\section{Size distribution of pad--wafer contact spots}

A rough pad touches a wafer at separate spots. Let the summit heights of the pad be exponentially distributed and each summit deform by Hertz's law. As long as not all summits touch, the spot areas are exponentially distributed and the spot forces follow a Weibull law, and neither law contains the load, which sets the number of spots. The eight problems below derive these statements and apply them to a soft pad on a copper film.

\textbf{Premises.} Pad and wafer are linearly elastic, isotropic half-spaces in frictionless contact without adhesion. Every pad summit (asperity) is a paraboloid with the same tip radius $R$, and the wafer is flat. Slopes are small, so the radius $a$ of a spot is small against $R$. Spots do not influence each other's deformation.

\textbf{Conventions.} Heights $z$ are measured from a reference plane in the pad and increase towards the wafer. Compressive forces and pressures are positive. The nominal pressure $p$ is the expected load divided by the nominal area. The survival probability $P(X>x)$ is the probability that a random quantity $X$ exceeds $x$. The contact modulus $E^*$ combines the Young's moduli and Poisson ratios of pad (p) and copper (c):
\begin{equation}
\frac{1}{E^*}=\frac{1-\nu_p^2}{E_p}+\frac{1-\nu_c^2}{E_c}.
\label{eq:estar}
\end{equation}

\subsection{Problem 1: one asperity}

A point force $P$ on an elastic half-space displaces the surface at distance $\rho$ by $(1-\nu^2)P/(\pi E\rho)$ (Boussinesq). For the two bodies together the displacements add up to $P/(\pi E^*\rho)$. An asperity is compressed by $\delta$, the overlap that the undeformed shapes would have at the tip. Inside the spot the total displacement must therefore be
\begin{equation}
u(r)=\delta-\frac{r^2}{2R},\qquad r\le a .
\label{eq:shape}
\end{equation}
Show that Hertz's pressure $q(r)=q_0\sqrt{1-r^2/a^2}$ produces this displacement. Find the area $A$ of the spot and its force $F$ as functions of $\delta$.

\subsubsection*{Solution}

Take a field point at distance $r$ from the centre of the spot and use polar coordinates $(\rho,\varphi)$ around that point, with $\varphi$ measured from the line through the centre. The area element $\rho\,d\rho\,d\varphi$ cancels the factor $1/\rho$ of the point-force solution. What remains is the integral of $q$ along straight lines through the field point.

The directions $\varphi$ and $\varphi+\pi$ together form a full chord of the circle. The chord passes the centre at distance $r|\sin\varphi|$, so its half-length $l$ obeys $l^2=a^2-r^2\sin^2\varphi$. With $t$ measured from the middle of the chord, the pressure on it is $(q_0/a)\sqrt{l^2-t^2}$, and
\begin{equation}
\int_{-l}^{l}\frac{q_0}{a}\sqrt{l^2-t^2}\,dt=\frac{\pi q_0 l^2}{2a}.
\end{equation}
Integration over the directions of the chords gives
\begin{equation}
u(r)=\frac{1}{\pi E^*}\int_0^{\pi}\frac{\pi q_0}{2a}\left(a^2-r^2\sin^2\varphi\right)d\varphi
=\frac{\pi q_0}{4aE^*}\left(2a^2-r^2\right).
\end{equation}
This has the form of \eqref{eq:shape}. The terms in $r^2$ agree if $q_0=2aE^*/(\pi R)$. The constant terms then give $\delta=\pi q_0a/(2E^*)=a^2/R$. The area is therefore
\begin{equation}
A=\pi a^2=\pi R\delta .
\label{eq:area1}
\end{equation}
The force is the integral of the pressure over the spot:
\begin{equation}
F=\int_0^a q(r)\,2\pi r\,dr=\frac{2\pi}{3}q_0a^2=\frac{4E^*a^3}{3R}=\frac43E^*R^{1/2}\delta^{3/2}.
\label{eq:force1}
\end{equation}

\subsection{Problem 2: the compression of a touching asperity}

The pad has $\eta$ asperities per unit nominal area. Their heights have the probability density
\begin{equation}
\phi(z)=\frac1s\,e^{-z/s},\qquad z\ge0,
\label{eq:heights}
\end{equation}
with the height scale $s$. The wafer surface stands at height $d\ge0$. Find the number $n$ of spots per unit nominal area and the distribution of $\delta$ among the asperities that touch.

\subsubsection*{Solution}

An asperity touches if $z>d$, and its compression is then $\delta=z-d$. The probability of touching is the integral of $\phi$ from $d$ to infinity, which is $e^{-d/s}$. Hence
\begin{equation}
n=\eta\,e^{-d/s}.
\label{eq:n}
\end{equation}
Among the touching asperities the compression exceeds $t\ge0$ with the conditional probability
\begin{equation}
P(\delta>t\,|\,z>d)=\frac{e^{-(d+t)/s}}{e^{-d/s}}=e^{-t/s}.
\label{eq:memory}
\end{equation}
The separation $d$ has cancelled. When the wafer moves closer, asperities already in contact are compressed further, while new ones join with small compressions. For exponential heights the two changes balance, and the distribution of $\delta$ stays the same. Its mean is $s$.

\subsection{Problem 3: the areas of the spots}

Find the distribution of the spot area, its mean and its standard deviation. Find also the distribution and the mean of the spot radius.

\subsubsection*{Solution}

By \eqref{eq:area1} the area exceeds $A$ when $\delta$ exceeds $A/(\pi R)$. Equation \eqref{eq:memory} then gives
\begin{equation}
P(\text{area}>A)=e^{-A/\bar A},\qquad \bar A=\pi Rs .
\label{eq:area}
\end{equation}
This is an exponential distribution with mean $\bar A$. Its mean square is $2\bar A^2$, so the variance is $\bar A^2$ and the standard deviation equals the mean.

With $A=\pi a^2$ the same law reads, for the radius,
\begin{equation}
P(\text{radius}>a)=e^{-a^2/(Rs)}.
\end{equation}
The mean of a non-negative quantity is the integral of its survival probability, so
\begin{equation}
\bar a=\int_0^\infty e^{-a^2/(Rs)}\,da=\frac12\sqrt{\pi Rs}.
\label{eq:radius}
\end{equation}
The density of areas is highest at $A=0$. The density of radii, $(2a/Rs)\,e^{-a^2/(Rs)}$, vanishes at $a=0$ and peaks at $a=\sqrt{Rs/2}$. A histogram of radii and a histogram of areas from the same spots therefore have different shapes.

\subsection{Problem 4: the forces on the spots}

Find the distribution of the force on a spot, its mean $\bar F$ and its relative standard deviation.

\subsubsection*{Solution}

Let $F_s$ be the force at the compression $\delta=s$. By \eqref{eq:force1},
\begin{equation}
F_s=\frac43E^*R^{1/2}s^{3/2},\qquad \frac{F}{F_s}=\left(\frac{\delta}{s}\right)^{3/2}.
\label{eq:fs}
\end{equation}
The force increases with $\delta$, so it exceeds $F$ when $\delta/s$ exceeds $(F/F_s)^{2/3}$. With \eqref{eq:memory},
\begin{equation}
P(\text{force}>F)=\exp\left[-\left(\frac{F}{F_s}\right)^{2/3}\right].
\label{eq:weibull}
\end{equation}
This is a Weibull distribution with shape parameter $2/3$ and scale $F_s$. Its density is
\begin{equation}
f(F)=\frac{2}{3F_s}\left(\frac{F}{F_s}\right)^{-1/3}\exp\left[-\left(\frac{F}{F_s}\right)^{2/3}\right].
\end{equation}
It diverges at $F\to0$ but can be integrated there.

The moments are simplest in the variable $x=\delta/s$, whose density is $e^{-x}$:
\begin{equation}
\bar F=F_s\int_0^\infty x^{3/2}e^{-x}\,dx=\Gamma\!\left(\tfrac52\right)F_s=\frac{3\sqrt\pi}{4}F_s=\sqrt\pi\,E^*R^{1/2}s^{3/2}.
\label{eq:fbar}
\end{equation}
The mean square is $\Gamma(4)F_s^2=6F_s^2$. The relative standard deviation is therefore
\begin{equation}
\frac{\sigma_F}{\bar F}=\sqrt{\frac{6}{9\pi/16}-1}=\sqrt{\frac{32}{3\pi}-1},
\end{equation}
which is 1.55. For the areas the same ratio is 1, so the forces are spread more widely than the areas.

\subsection{Problem 5: what the load changes}

Express $n$, $d$ and the real contact area per nominal area, $\alpha$, through the nominal pressure $p$. Up to which pressure do the size laws \eqref{eq:area} and \eqref{eq:weibull} hold?

\subsubsection*{Solution}

The expected load per nominal area is the number of spots per area times the mean force, $p=n\bar F$. Hence
\begin{equation}
n=\frac{p}{\bar F}=\frac{p}{\sqrt\pi\,E^*R^{1/2}s^{3/2}}.
\label{eq:np}
\end{equation}
The number of spots is proportional to the load. The real contact area follows as
\begin{equation}
\alpha=n\bar A=\frac{\sqrt\pi\,p}{E^*}\sqrt{\frac Rs}.
\label{eq:alpha}
\end{equation}
The mean pressure in the real contact, $p/\alpha=E^*\sqrt{s/R}/\sqrt\pi$, does not contain $p$. Equation \eqref{eq:n} gives the separation
\begin{equation}
d=s\ln\frac{\eta\bar F}{p}.
\label{eq:d}
\end{equation}
The derivation used $d\ge0$, which means
\begin{equation}
p\le p_{\max}=\eta\bar F .
\label{eq:pmax}
\end{equation}
Up to $p_{\max}$ the load changes the number of spots and leaves both size laws as they are. Beyond it $d$ is negative and every asperity touches, so $n=\eta$ stays fixed. The compression is then $\delta=z+|d|$, no spot has $\delta<|d|$, and for $t\ge|d|$
\begin{equation}
P(\delta>t)=e^{-(t-|d|)/s}.
\end{equation}
In that range the load changes the sizes and no longer the number.

The nominal pressure $p$, in units of $p_{\max}$, is varied in the figure at fixed $\eta$, $R$, $s$ and $E^*$; the curves show the number of spots divided by $\eta$ and their mean area divided by $\pi Rs$. Below $p_{\max}$ the number rises in proportion to the pressure while the mean area stays constant. Above it the number is constant and the mean area grows.

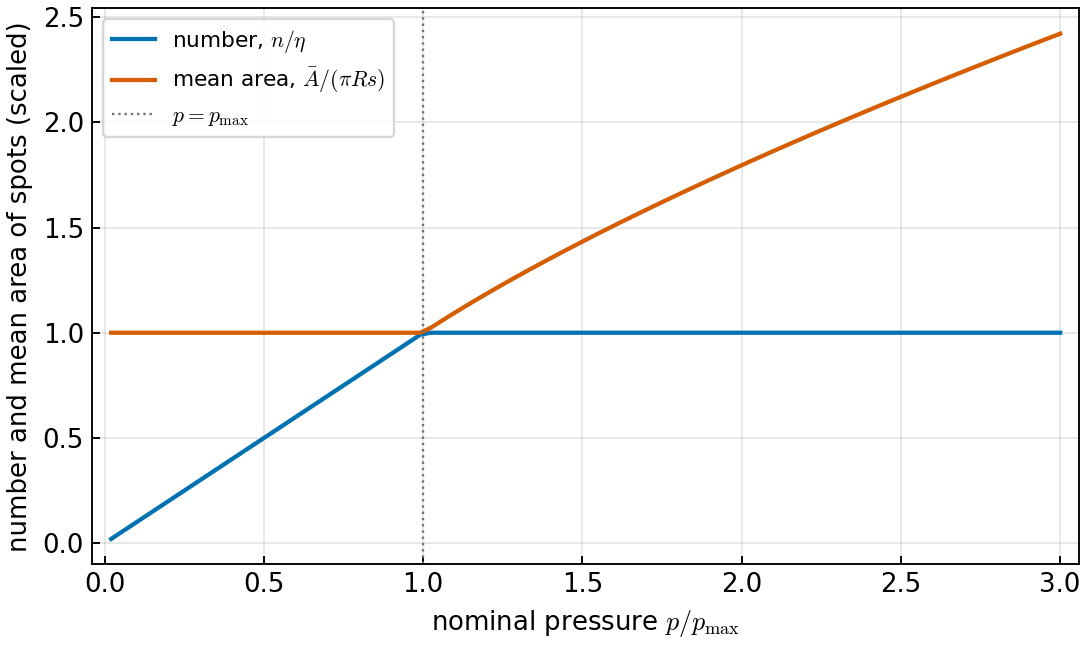

\subsection{Problem 6: which spots carry the load}

Find the share of the real contact area and the share of the load that belong to spots larger than $x\bar A$. What fraction of the spots, counted from the largest down, carries half of the load?

\subsubsection*{Solution}

Since $A/\bar A=\delta/s$, the variable $x$ is the same as in Problem 4. Spots larger than $x\bar A$ make up the fraction $e^{-x}$ of all spots. A spot of size $y\bar A$ is weighted by $y$ for the area and by $y^{3/2}$ for the load. The area share is
\begin{equation}
S_A(x)=\int_x^\infty y\,e^{-y}\,dy=(1+x)\,e^{-x}.
\end{equation}
For the load, two integrations by parts lead to $\int_x^\infty y^{-1/2}e^{-y}dy=\sqrt\pi\,\mathrm{erfc}\sqrt x$, and
\begin{equation}
S_F(x)=\frac{1}{\Gamma(5/2)}\int_x^\infty y^{3/2}e^{-y}\,dy
=\mathrm{erfc}\sqrt x+\frac{2}{\sqrt\pi}\sqrt x\left(1+\frac{2x}{3}\right)e^{-x}.
\label{eq:share}
\end{equation}
The equation $S_F(x)=1/2$ has the root $x=2.18$. The spots above this size are 11.4\,\% of all spots. They carry half of the load and make up 36.1\,\% of the real contact area. These shares contain no parameter of pad, wafer or load, so they hold for every system with exponential summit heights that meets the premises and \eqref{eq:pmax}.

\subsection{Problem 7: the largest spot}

The size law is independent of load. Is the largest spot in a test field of nominal area $S$ independent of load as well? Assume that the asperities are placed at random as a Poisson process of density $\eta$, with independent heights.

\subsubsection*{Solution}

Selecting asperities by height leaves a Poisson process. The number of spots in the field is therefore Poisson distributed with mean $N=nS$. No spot exceeds $A$ if each of the $k$ spots present stays below it, and summation over $k$ gives
\begin{equation}
P(\text{largest}\le A)=\sum_{k=0}^{\infty}\frac{N^ke^{-N}}{k!}\left(1-e^{-A/\bar A}\right)^k=\exp\left(-N e^{-A/\bar A}\right).
\end{equation}
Setting this probability to $1/2$ gives the median of the largest area, for $N\ge\ln2$:
\begin{equation}
A_{\rm m}=\bar A\,\ln\frac{N}{\ln 2}.
\label{eq:largest}
\end{equation}
The largest spot does depend on load, because more spots are drawn from the same distribution. By \eqref{eq:np}, doubling the load doubles $N$ and raises $A_{\rm m}$ by $\bar A\ln2$. A growing largest spot is thus compatible with a fixed size distribution.

\subsection{Problem 8: soft pad on a copper film at 10 kPa}

A model pad has the assumed values $E_p=20$ MPa, $\nu_p=0.3$, $R=50$ $\mu$m, $s=2$ $\mu$m and $\eta=200$ mm$^{-2}$. It is pressed onto a copper film at $p=10$ kPa. The test field is $S=100$ mm$^2$. Treat the film as a half-space of isotropic polycrystalline copper with the Reuss average of the crystal constants. Find the size laws, the number of spots and the real contact area. What changes when the pressure is doubled?

\subsubsection*{Solution}

\textbf{Contact modulus.} The compiled room-temperature values listed by Blaschke are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa. The bulk modulus $\kappa$ and the Reuss shear modulus $G$ of a cubic polycrystal are
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.
\end{equation}
With $E_c=2G(1+\nu_c)$ and $1-\nu_c=(3\kappa+4G)/(6\kappa+2G)$, the copper term of \eqref{eq:estar} follows from
\begin{equation}
\frac{E_c}{1-\nu_c^2}=\frac{2G}{1-\nu_c}=\frac{4G(3\kappa+G)}{3\kappa+4G},
\end{equation}
which is 127 GPa. The pad term is $E_p/(1-\nu_p^2)=22.0$ MPa. Together they give $E^*=22.0$ MPa. Copper contributes 0.017\,\% of the total compliance $1/E^*$, so in this model the pad sets the contact modulus.

\textbf{Size laws.} Equation \eqref{eq:area} gives the mean spot area $\bar A=314$ $\mu$m$^2$, and \eqref{eq:radius} gives the mean radius $\bar a=8.86$ $\mu$m. The force scale is $F_s=0.586$ mN by \eqref{eq:fs}, and the mean force is $\bar F=0.779$ mN by \eqref{eq:fbar}. Two thresholds show how the laws are used:
\begin{itemize}
\item Spots larger than 1000 $\mu$m$^2$ are the fraction $e^{-A/\bar A}$ of all spots, which is 4.15\,\%.
\item Spots with a force above 2 mN are the fraction $\exp[-(F/F_s)^{2/3}]$, which is 10.4\,\%.
\end{itemize}

\textbf{Range.} Equation \eqref{eq:pmax} gives $p_{\max}=156$ kPa. Both the stated pressure and its double lie below this limit, so the size laws hold at both.

\textbf{Effect of load.} Equations \eqref{eq:np}, \eqref{eq:alpha}, \eqref{eq:d} and \eqref{eq:largest} give the remaining entries of the table.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $p=10$ kPa & $p=20$ kPa\\
\hline
Mean spot area $\bar A$ ($\mu$m$^2$) & 314 & 314\\
Mean spot force $\bar F$ (mN) & 0.779 & 0.779\\
Spots per area $n$ (mm$^{-2}$) & 12.8 & 25.7\\
Real contact area $\alpha$ (\%) & 0.403 & 0.807\\
Separation $d$ ($\mu$m) & 5.49 & 4.11\\
Median largest spot $A_{\rm m}$ ($\mu$m$^2$) & 2364 & 2582\\
\hline
\end{tabular}
\end{center}

Doubling the pressure brings the wafer closer by $s\ln2=1.39$ $\mu$m. The number of spots and the real contact area double, while the mean area and the mean force keep their values. The mean pressure in the real contact stays at $p/\alpha=2.48$ MPa. In the test field the expected number of spots rises from 1284 to 2568, and the median largest spot grows by $\bar A\ln2=218$ $\mu$m$^2$.

All lengths, forces and counts found here belong to the model pad with its assumed parameters. For another pad with exponential summit heights that meets the premises and \eqref{eq:pmax}, $R$ and $s$ fix the area law, $E^*$ is needed in addition for the force law, and $p$ then fixes the number of spots.